Dear colleague,

Below threshold, the squeezed light leaving your ring has a noise floor of $1-\eta$ in shot-noise units, where $\eta$ is the fraction of the cavity loss that goes into the bus waveguide. Here is the full argument, from the Kerr interaction to the homodyne spectrum.

## Premises and the pair term

The model is a ring with one travelling direction and three retained azimuthal modes, $m_0-n$, $m_0$ and $m_0+n$. Strong pumps at angular frequencies $\omega_1$ and $\omega_2$ drive the outer two modes. The middle mode, with annihilation operator $a$ and cold resonance $\omega_0$, receives no drive except vacuum. With $\varphi$ the angle around the ring and $\psi(\varphi)=\sum_m c_m e^{im\varphi}$ the field operator, the Kerr interaction is

$$H_K=-\frac{\hbar g}{2}\int_0^{2\pi}\frac{d\varphi}{2\pi}\,\psi^{\dagger 2}\psi^2,\qquad g>0 .$$

I take the following as premises:

- The pumps are classical, constant and undepleted, so their mode operators become $\alpha_1e^{-i\omega_1t}$ and $\alpha_2e^{-i\omega_2t}$.
- The term of fourth order in the middle mode is dropped.
- All losses are linear and Markovian, and the fields entering through them are in vacuum.

The angular integral keeps only products that conserve the total azimuthal number. Terms of first and third order in the middle mode therefore vanish. In second order, $\psi^2$ supplies $2\alpha_1\alpha_2$ as the partner of $a^{\dagger2}$, while the cross terms $2a^\dagger\alpha_j^*$ and $2a\alpha_j$ combine to $4|\alpha_j|^2a^\dagger a$. In a frame rotating at $\omega_s=(\omega_1+\omega_2)/2$ the Hamiltonian of the middle mode is thus

$$H=\hbar\Delta\,a^\dagger a-\hbar g\left(\alpha_1\alpha_2a^{\dagger2}+\alpha_1^*\alpha_2^*a^2\right),$$

$$\Delta=\omega_0-2g\left(|\alpha_1|^2+|\alpha_2|^2\right)-\omega_s .$$

The last premise is that the pump frequencies are tuned to make $\Delta=0$: half their sum sits on the Kerr-shifted resonance. With $\varepsilon=2ig\alpha_1\alpha_2$ this leaves

$$H=\frac{i\hbar}{2}\left(\varepsilon a^{\dagger2}-\varepsilon^*a^2\right).$$

Write $\varepsilon=|\varepsilon|e^{i\vartheta}$ and replace $a$ by $a\,e^{i\vartheta/2}$. The phase disappears from $H$, so from here on $\varepsilon\ge0$. The input and output fields are redefined by the same phase factor, which leaves vacuum unchanged.

## Equation of motion and threshold

Let $\kappa_e$ be the energy decay rate of the middle mode into the bus waveguide and $\kappa_i$ its decay rate into all other channels. Define

$$\kappa=\kappa_e+\kappa_i,\qquad \eta=\frac{\kappa_e}{\kappa}.$$

Without gain the mode amplitude responds to a drive at offset $\Omega$ as $1/(\kappa/2-i\Omega)$. Its squared magnitude halves at $\Omega=\pm\kappa/2$, so $\kappa$ is the full linewidth in angular frequency.

The commutator $[a,a^{\dagger2}]=2a^\dagger$ gives $[a,H]/(i\hbar)=\varepsilon a^\dagger$. Adding damping and the associated inputs by standard input–output theory yields

$$\dot a=-\frac{\kappa}{2}a+\varepsilon a^\dagger+\sqrt{\kappa_e}\,a_{\rm in}+\sqrt{\kappa_i}\,b_{\rm in},$$

$$a_{\rm out}=a_{\rm in}-\sqrt{\kappa_e}\,a .$$

Here $a_{\rm in}$ arrives through the waveguide and $b_{\rm in}$ through the intrinsic loss. The two inputs are independent. For each, the one nonzero second moment is $\langle a_{\rm in}(t)a_{\rm in}^\dagger(t')\rangle=\delta(t-t')$, and likewise for $b_{\rm in}$.

For every field I use the quadratures

$$X=a+a^\dagger,\qquad Y=-i(a-a^\dagger).$$

For the cavity mode $[X,Y]=2i$, and the vacuum variance of each quadrature is 1. Since $-i(\varepsilon a^\dagger-\varepsilon a)=-\varepsilon Y$, the two quadratures decouple. With the normalised gain

$$x=\frac{2\varepsilon}{\kappa}$$

they obey

$$\dot X=-\frac{\kappa}{2}(1-x)X+\sqrt{\kappa_e}X_{\rm in}+\sqrt{\kappa_i}X_b,$$

$$\dot Y=-\frac{\kappa}{2}(1+x)Y+\sqrt{\kappa_e}Y_{\rm in}+\sqrt{\kappa_i}Y_b .$$

For $0\le x<1$ both decay rates are positive, initial conditions die out, and a stationary state exists. At $x=1$ the decay rate of $X$ vanishes. This is the threshold, so $x$ is the parametric gain relative to threshold.

You set $x$ through the pump powers. Because $\varepsilon=2g|\alpha_1\alpha_2|$ after the phase choice, $x=4g|\alpha_1\alpha_2|/\kappa$. At fixed detuning of each pump from its own shifted resonance, linear response gives $|\alpha_j|^2\propto P_j$, with $P_j$ the pump power in the waveguide. Hence $x\propto\sqrt{P_1P_2}$. If you scale both powers by one common factor under that condition, $x$ scales by the same factor.

## From the cavity to the waveguide

I use the Fourier convention $O(\Omega)=\int dt\,e^{i\Omega t}O(t)$, under which a time derivative becomes $-i\Omega$ in the stationary state. The spectrum $S$ of a quadrature is defined by

$$\langle Y(\Omega)Y(\Omega')\rangle=2\pi S(\Omega)\,\delta(\Omega+\Omega').$$

For an input in vacuum, $\langle Y_{\rm in}(t)Y_{\rm in}(t')\rangle=\langle a_{\rm in}(t)a_{\rm in}^\dagger(t')\rangle=\delta(t-t')$. Its spectrum is therefore 1, which fixes the shot-noise unit.

Introduce the scaled sideband frequency $w=2\Omega/\kappa$. The equation for $Y$ gives

$$Y(\Omega)=\frac{2}{\kappa}\,\frac{\sqrt{\kappa_e}Y_{\rm in}(\Omega)+\sqrt{\kappa_i}Y_b(\Omega)}{1+x-iw}.$$

Insert this into $Y_{\rm out}=Y_{\rm in}-\sqrt{\kappa_e}Y$ and use $\kappa_e=\eta\kappa$ and $\kappa_i=(1-\eta)\kappa$:

$$Y_{\rm out}=\left[1-\frac{2\eta}{1+x-iw}\right]Y_{\rm in}-\frac{2\sqrt{\eta(1-\eta)}}{1+x-iw}\,Y_b .$$

The two inputs are uncorrelated and each has unit spectrum. Each coefficient at $-\Omega$ is the complex conjugate of its value at $\Omega$. The output spectrum is therefore the sum of the squared magnitudes:

$$S_-(\Omega)=\frac{(1+x-2\eta)^2+w^2+4\eta(1-\eta)}{(1+x)^2+w^2}.$$

Expanding the numerator gives

$$(1+x)^2+w^2-4\eta(1+x)+4\eta^2+4\eta-4\eta^2=(1+x)^2+w^2-4\eta x .$$

The squeezing spectrum is thus

$$\boxed{S_-(\Omega)=1-\frac{4\eta x}{(1+x)^2+(2\Omega/\kappa)^2}}$$

The equation for $X$ differs by the replacement $x\to-x$, so the other quadrature has

$$S_+(\Omega)=1+\frac{4\eta x}{(1-x)^2+(2\Omega/\kappa)^2}.$$

## The same spectrum from the time domain

The calculation can be repeated without Fourier-transforming the operators. Let $\lambda=\kappa(1+x)/2$. The stationary variance inside the ring is

$$V=\kappa\int_0^\infty e^{-2\lambda s}ds=\frac{\kappa}{2\lambda}=\frac{1}{1+x}.$$

For $\tau>0$ the output correlation has two contributions. The intracavity correlation gives $\kappa_eVe^{-\lambda\tau}$. The correlation between the reflected input and the later cavity field gives $-\kappa_ee^{-\lambda\tau}$, because the input at time $t$ enters the cavity with amplitude $\sqrt{\kappa_e}$ and then decays at rate $\lambda$. The input after time $t$ is uncorrelated with the cavity field at $t$. Including the vacuum delta function and the symmetric part at $\tau<0$,

$$\langle Y_{\rm out}(t+\tau)Y_{\rm out}(t)\rangle=\delta(\tau)-\frac{\eta\kappa x}{1+x}\,e^{-\lambda|\tau|}.$$

The Fourier integral of $e^{-\lambda|\tau|}$ is $2\lambda/(\lambda^2+\Omega^2)$. Multiplying it by the prefactor and substituting $\lambda$ reproduces the boxed result.

This form also separates two quantities. The variance $V$ inside the ring stays above $1/2$ for $x<1$. The spectrum outside can go lower, because the promptly reflected vacuum interferes with the field that leaks out of the ring.

## Why no other quadrature does better

A homodyne detector with its local oscillator at $\omega_s$ reads $Z_\theta=Y_{\rm out}\cos\theta+X_{\rm out}\sin\theta$, with $\theta$ set by the local-oscillator phase. To find its spectrum I need the cross terms. Let $p=1-x-iw$ and $q=1+x+iw$, so that $p+q=2$. Multiplying the coefficients of $X_{\rm out}$ by the conjugate coefficients of $Y_{\rm out}$ and summing over the two inputs gives

$$C=\left(1-\frac{2\eta}{p}\right)\left(1-\frac{2\eta}{q}\right)+\frac{4\eta(1-\eta)}{pq}$$

$$\phantom{C}=1-\frac{2\eta(p+q)}{pq}+\frac{4\eta}{pq}=1 .$$

For vacuum inputs the $XY$ correlation is $i\delta(t-t')$ and the $YX$ correlation is $-i\delta(t-t')$. The cross terms in the spectrum of $Z_\theta$ are then proportional to $iC-iC^*=0$. Therefore

$$S_\theta(\Omega)=S_-(\Omega)\cos^2\theta+S_+(\Omega)\sin^2\theta .$$

Since $S_-\le1\le S_+$, the minimum over the local-oscillator phase is $S_-$. A bound on $S_-$ is a bound on every quadrature you can select.

## The escape limit

Subtract $1-\eta$ from the boxed spectrum and combine the fractions:

$$S_-(\Omega)-(1-\eta)=\eta\,\frac{(1-x)^2+w^2}{(1+x)^2+w^2}.$$

For $\eta>0$ and $0\le x<1$ the right-hand side is positive. Hence

$$\boxed{S_-(\Omega)>1-\eta\quad\text{below threshold}}$$

The bound cannot be raised: at $\Omega=0$ the right-hand side tends to zero as $x\to1$. The value $1-\eta$ is approached from above and is not reached below threshold.

The identity also shows where the floor comes from. Define

$$s(\Omega)=\frac{(1-x)^2+w^2}{(1+x)^2+w^2},$$

which is the boxed spectrum at $\eta=1$ with the same $x$ and $\kappa$. Then

$$S_-=\eta\,s+(1-\eta).$$

This is the noise of a field with spectrum $s$ after a beam splitter of transmission $\eta$ whose open port admits vacuum. The same algebra with $x\to-x$ gives $S_+=\eta/s+(1-\eta)$. For $0<x<1$, multiplication then gives

$$S_-S_+=1+\eta(1-\eta)\frac{(1-s)^2}{s}.$$

At $\eta=1$ the product is 1. For $0<\eta<1$ it exceeds 1, so intrinsic loss turns the output into a mixed state while it raises the floor.

Two further consequences bear on your settings. First, differentiating at fixed $\eta$, $\kappa$ and $\Omega$ gives

$$\frac{\partial S_-}{\partial x}=-\frac{4\eta\,(1-x^2+w^2)}{\left[(1+x)^2+w^2\right]^2},$$

which is negative for $0\le x<1$. Raising the gain towards threshold lowers the noise at each fixed sideband frequency. Secondly, the depth $1-S_-$ falls to half its value at $\Omega=0$ when $w=1+x$, that is, at $\Omega=\kappa(1+x)/2$.

Loss between the ring and the detector enters in the same way. If a fraction $\eta_d$ of the output power is detected and vacuum replaces the rest, the measured spectrum is

$$S_{\rm det}=\eta_dS_-+1-\eta_d=1-\frac{4\eta_d\eta x}{(1+x)^2+w^2}.$$

The efficiencies multiply, and the floor becomes $1-\eta_d\eta$.

## Your overcoupled ring

For the AlGaAs-on-insulator ring I take a model with $\eta$ = 0.7 and $x$ = 0.8. It is overcoupled because $\eta>1/2$. The model has an assumed linewidth $\kappa/2\pi$ = 500 MHz and perfect detection, $\eta_d=1$. I evaluate it at zero sideband frequency and at $\Omega/2\pi$ = 100 MHz, where $w$ = 0.400. Decibels are $10\log_{10}S$.

| Quantity | Shot-noise units | dB |
|---|---:|---:|
| $S_-$ at $\Omega=0$ | 0.3086 | -5.11 |
| $S_-$ at the chosen sideband | 0.3412 | -4.67 |
| $S_+$ at $\Omega=0$ | 57.0 | 17.56 |
| Escape limit $1-\eta$ | 0.3000 | -5.23 |

The squeezing depth falls to half its zero-frequency value at 450 MHz. At $\Omega=0$ the noise lies 0.00864 shot-noise units above the escape limit. In the decomposition $S_-=\eta s+(1-\eta)$, the vacuum term $1-\eta$ supplies 97.2 percent of the remaining noise. In this model, taking the gain all the way towards threshold can remove no more than the other 2.8 percent; going lower requires a larger $\eta$.

The plot below shows $S_-$ against sideband frequency for three gains $x$, with $\eta$ = 0.7 and $\kappa/2\pi$ = 500 MHz held fixed. Raising the gain lowers the noise at every sideband frequency shown, but each curve stays above the escape limit. At the highest gain the curve comes close to that limit only near $\Omega=0$.

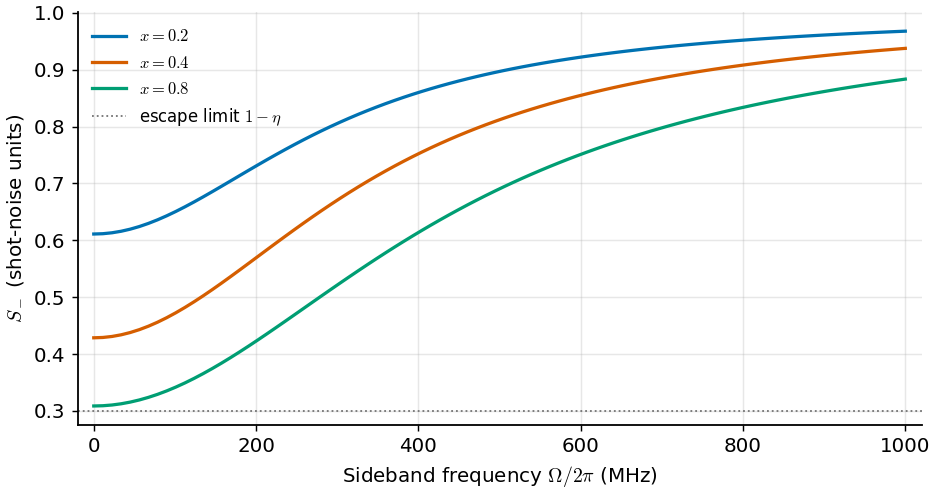

